# Approach to steady state with quadratic termination

When chain carriers are made at a constant rate and lost in pairs, their concentration rises as a hyperbolic tangent. A product formed at a rate proportional to the carrier concentration approaches a straight line, delayed by $\tau\ln 2$ relative to the line that the steady-state approximation gives. This page derives both statements and applies them to a model process gas whose precursor is decomposed by a light-initiated radical chain.

## Premises and conventions

The mechanism has three steps:

$$
\mathrm{X}+h\nu\to 2\,\mathrm{R}+\mathrm{Y},\qquad
\mathrm{R}+\mathrm{A}\to \mathrm{R}+\mathrm{P},\qquad
\mathrm{R}+\mathrm{R}\to \mathrm{R_2}.
$$

X is the photoinitiator, Y an inert fragment, R the chain carrier and A the precursor. P stands for the products made from one molecule of A.

1. The gas is uniform, at constant volume and temperature. Carriers are neither transported out of it nor lost at walls.
2. The light is switched on at $t=0$, when $[\mathrm R]=0$ and $[\mathrm P]=0$. From then on carriers are made at the constant rate $r_i$, counted as **carriers** per volume and time. Since each photolysis event makes two carriers, $r_i$ is twice the rate of photolysis events.
3. Termination **events** occur at the rate $k_t[\mathrm R]^2$. Each event removes two carriers, so the loss rate of carriers is $2k_t[\mathrm R]^2$. If a rate law is written with a loss term $k[\mathrm R]^2$ instead, then $k=2k_t$.
4. Propagation occurs at the rate $k_p[\mathrm A][\mathrm R]$ with constant $[\mathrm A]$. It returns the carrier it uses, so it contributes nothing to the carrier balance.

The balances are therefore

$$
\frac{d[\mathrm R]}{dt}=r_i-2k_t[\mathrm R]^2,\qquad
\frac{d[\mathrm P]}{dt}=k_p[\mathrm A][\mathrm R],
$$

with positive constants $r_i$, $k_t$ and $k_p[\mathrm A]$.

## Step 1: find the steady state and the time scale

At steady state $d[\mathrm R]/dt=0$. The non-negative root of $r_i=2k_t[\mathrm R]^2$ is

$$
[\mathrm R]_{ss}=\left(\frac{r_i}{2k_t}\right)^{1/2}.
$$

Define $\tau$ as the time in which initiation alone would make this concentration:

$$
\tau=\frac{[\mathrm R]_{ss}}{r_i}=\frac{1}{(2k_t r_i)^{1/2}}.
$$

Now introduce the dimensionless variables $x=[\mathrm R]/[\mathrm R]_{ss}$ and $s=t/\tau$. The chain rule gives

$$
\frac{dx}{ds}=\frac{\tau}{[\mathrm R]_{ss}}\frac{d[\mathrm R]}{dt}
=\frac{\tau r_i}{[\mathrm R]_{ss}}-2k_t[\mathrm R]_{ss}\,\tau\,x^2 .
$$

The first term is 1 by the definition of $\tau$. In the second term,

$$
2k_t[\mathrm R]_{ss}\,\tau
=2k_t\left(\frac{r_i}{2k_t}\right)^{1/2}\frac{1}{(2k_tr_i)^{1/2}}=1 .
$$

Both parameters of the carrier balance, $r_i$ and $k_t$, have dropped out, and the problem is

$$
\frac{dx}{ds}=1-x^2,\qquad x(0)=0 .
$$

## Step 2: solve for the carrier concentration

Since $x$ starts at 0 and is continuous, there is an initial interval on which $0\le x<1$. There $1-x^2$ is positive, and we may divide by it:

$$
\int_0^x\frac{dx'}{1-x'^2}=\int_0^s ds' = s .
$$

Partial fractions give

$$
\frac{1}{1-x'^2}=\frac12\left(\frac{1}{1+x'}+\frac{1}{1-x'}\right),
$$

so that

$$
\frac12\ln\frac{1+x}{1-x}=s .
$$

Exponentiate, $1+x=(1-x)e^{2s}$, and collect the terms in $x$:

$$
x=\frac{e^{2s}-1}{e^{2s}+1}=\tanh s .
$$

This function satisfies the differential equation for every $s\ge0$, because $d(\tanh s)/ds=1-\tanh^2 s$. The right-hand side $1-x^2$ has a continuous derivative with respect to $x$, so the Picard–Lindelöf theorem makes the solution with $x(0)=0$ unique. The result thus extends beyond the initial interval to all $t\ge 0$:

$$
\boxed{[\mathrm R]=[\mathrm R]_{ss}\tanh\frac{t}{\tau}}
$$

### How long the rise takes

Setting $x=f$ in the logarithmic form gives the time to reach a fraction $f$ of the steady state, with $0\le f<1$:

$$
t_f=\frac{\tau}{2}\ln\frac{1+f}{1-f}.
$$

At early times $\tanh s= s+O(s^3)$, and hence $[\mathrm R]=r_it+O(t^3)$. The leading term does not contain $k_t$: few carriers are present, and the quadratic loss has not yet entered.

At late times the missing fraction is

$$
1-x=\frac{2}{e^{2s}+1},
$$

whose ratio to $2e^{-2s}$ tends to 1. The last part of the approach is therefore exponential with time constant $\tau/2$, not $\tau$. Linearising the carrier balance gives the same constant: the derivative of $r_i-2k_t[\mathrm R]^2$ with respect to $[\mathrm R]$, taken at $[\mathrm R]_{ss}$, is $-4k_t[\mathrm R]_{ss}=-2/\tau$.

## Step 3: integrate the product

Let the steady-state rate of product formation be

$$
v_{ss}=k_p[\mathrm A][\mathrm R]_{ss}.
$$

Then $d[\mathrm P]/dt=v_{ss}\tanh(t/\tau)$. Since the derivative of $\ln\cosh s$ is $\tanh s$ and $\ln\cosh 0=0$,

$$
[\mathrm P]=v_{ss}\,\tau\ln\cosh\frac{t}{\tau}.
$$

To expose the straight line in this expression, take the growing exponential out of the hyperbolic cosine:

$$
\cosh s=\frac{e^s+e^{-s}}{2}=\frac{e^s}{2}\left(1+e^{-2s}\right).
$$

The logarithm of the product is a sum, and

$$
[\mathrm P]=v_{ss}\left[t-\tau\ln2+\tau\ln\left(1+e^{-2t/\tau}\right)\right].
$$

The last term tends to zero as $t\to\infty$. The product curve therefore has the asymptote

$$
\boxed{[\mathrm P]\to v_{ss}\,(t-\tau\ln 2)}
$$

The steady-state approximation applied from $t=0$ gives the line $v_{ss}t$. The asymptote has the same slope and crosses the time axis at $\tau\ln2$.

The scaled time $s=t/\tau$ runs along the horizontal axis of the plot, which shows $[\mathrm P]/(v_{ss}\tau)$ with the steady-state line and the asymptote; in these units the curves are the same for all values of $r_i$, $k_t$ and $k_p[\mathrm A]$. The product curve starts flat, falls behind the steady-state line and then merges with the asymptote, which passes through zero at $s=\ln 2$.

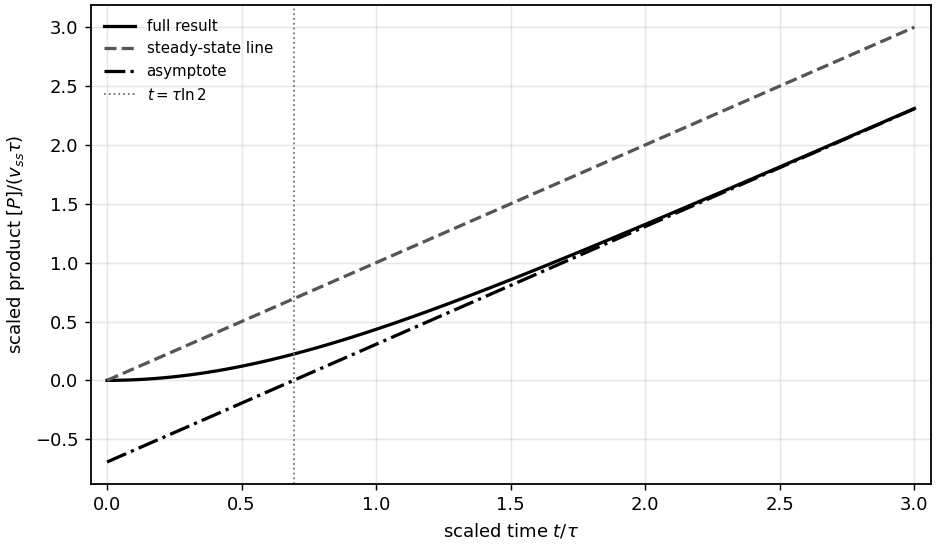

## Step 4: follow the lag at finite times

The full delay $\tau\ln2$ belongs to the asymptote. At a finite time, define the lag $\delta(t)$ as the horizontal distance from the steady-state line to the product curve, $[\mathrm P]=v_{ss}(t-\delta)$. Comparison with Step 3 gives

$$
\delta(t)=\tau\left[\ln 2-\ln\left(1+e^{-2t/\tau}\right)\right]
=\tau\ln\frac{2}{1+e^{-2t/\tau}} .
$$

The fraction in the logarithm can be written with the carrier concentration, because

$$
1+\tanh s=\frac{2e^{2s}}{e^{2s}+1}=\frac{2}{1+e^{-2s}} .
$$

Hence

$$
\delta(t)=\tau\ln\left(1+\frac{[\mathrm R]}{[\mathrm R]_{ss}}\right).
$$

The lag starts at zero, grows with $[\mathrm R]$ and stays below $\tau\ln2$ at every finite time. Three consequences follow.

**Error of the steady-state line.** The line overestimates the product by $v_{ss}\delta$. Relative to the line itself the error is $\delta/t$, which is less than $\tau\ln2/t$. For a tolerance $\varepsilon$ it is thus sufficient to wait until

$$
t_\varepsilon=\frac{\tau\ln 2}{\varepsilon}.
$$

This condition on the accumulated product differs from the condition on $[\mathrm R]$. The missing carriers decay exponentially at late times, whereas the relative error of the product falls as $1/t$, because the early deficit is never made up while the light stays on.

**Effect of light intensity.** The final deficit in product is

$$
v_{ss}\,\tau\ln2=k_p[\mathrm A]\,[\mathrm R]_{ss}\,\tau\ln 2=\frac{k_p[\mathrm A]}{2k_t}\ln2 ,
$$

where $2k_t[\mathrm R]_{ss}\tau=1$ was used. It does not depend on $r_i$. A fourfold increase of $r_i$ halves the lag and doubles the slope, and the two changes cancel in the deficit.

**Rate constants from the asymptote.** Let the asymptote have slope $v_{ss}$ and cross the time axis at $t_0$. Then $\tau=t_0/\ln2$. With $r_i$ known, $\tau^2=1/(2k_tr_i)$ gives

$$
k_t=\frac{(\ln 2)^2}{2r_it_0^2},
$$

and $[\mathrm R]_{ss}=r_i\tau$ gives

$$
k_p[\mathrm A]=\frac{v_{ss}\ln 2}{r_it_0}.
$$

The slope alone fixes only the combination $k_p[\mathrm A]/(2k_t)^{1/2}$. The intercept separates the two constants.

## Step 5: switch the light off

The same scaling shows when the deficit is repaid. Let the light go off at time $T$, when $x=x_T=\tanh(T/\tau)$, and let all other premises stay in force. With $r_i=0$ in the balance, but with $\tau$ and $[\mathrm R]_{ss}$ still denoting their values under illumination, and with $u=(t-T)/\tau$,

$$
\frac{dx}{du}=-x^2,\qquad \frac1x=\frac1{x_T}+u,\qquad x=\frac{x_T}{1+x_Tu}.
$$

The product formed in the dark is

$$
v_{ss}\,\tau\int_0^u\frac{x_T}{1+x_Tu'}\,du'=v_{ss}\,\tau\ln(1+x_Tu).
$$

The deficit at the end of illumination is $v_{ss}\delta(T)=v_{ss}\tau\ln(1+x_T)$. The two are equal at $u=1$. One time $\tau$ after the light goes off, the total product is therefore $v_{ss}T$, whatever the length $T$ of the illumination. After that the total exceeds $v_{ss}T$, since the logarithm continues to grow.

## Numerical illustration: a light-initiated chain in a process gas

The numbers describe a model gas. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| carrier production rate $r_i$ | 10¹⁴ cm⁻³ s⁻¹ |
| termination constant $k_t$ | 4 × 10⁻¹¹ cm³ s⁻¹ |
| propagation constant $k_p$ | 10⁻¹⁴ cm³ s⁻¹ |
| precursor density $[\mathrm A]$ | 10¹⁷ cm⁻³ |
| initiator density $[\mathrm X]$ | 10¹⁶ cm⁻³ |

Step 1 gives the steady state and the time scale:

- $[\mathrm R]_{ss}=(r_i/2k_t)^{1/2}$ = 1.12 × 10¹² cm⁻³
- $\tau=(2k_tr_i)^{-1/2}$ = 11.2 ms

The steady-state rate of product formation is $v_{ss}$ = 1.12 × 10¹⁵ cm⁻³ s⁻¹. Dividing it by $r_i$ gives 11.2 propagation events per carrier made.

The asymptote crosses the time axis at $\tau\ln2$ = 7.75 ms, and the final deficit in product is 8.66 × 10¹² cm⁻³. The curve approaches this asymptote as follows:

| $t$ / ms | $[\mathrm R]/[\mathrm R]_{ss}$ | $[\mathrm P]$ / cm⁻³ | $v_{ss}t$ / cm⁻³ | $\delta$ / ms |
|---|---|---|---|---|
| 5 | 0.420 | 1.21 × 10¹² | 5.59 × 10¹² | 3.92 |
| 10 | 0.714 | 4.45 × 10¹² | 1.12 × 10¹³ | 6.02 |
| 20 | 0.946 | 1.40 × 10¹³ | 2.24 × 10¹³ | 7.44 |
| 50 | 1.00 | 4.72 × 10¹³ | 5.59 × 10¹³ | 7.75 |

For a tolerance of 5 percent in the accumulated product, the sufficient waiting time is $t_\varepsilon$ = 155 ms. The carrier concentration comes within the same tolerance of its steady state much earlier, at $t_f$ = 20.5 ms with $f=1-\varepsilon$.

The premises of constant $[\mathrm A]$ and constant $r_i$ can be checked against the amounts consumed. Up to $t_\varepsilon$ the chain converts 0.16 percent of the precursor, and photolysis uses 0.077 percent of the initiator. Both fractions are below 1 percent.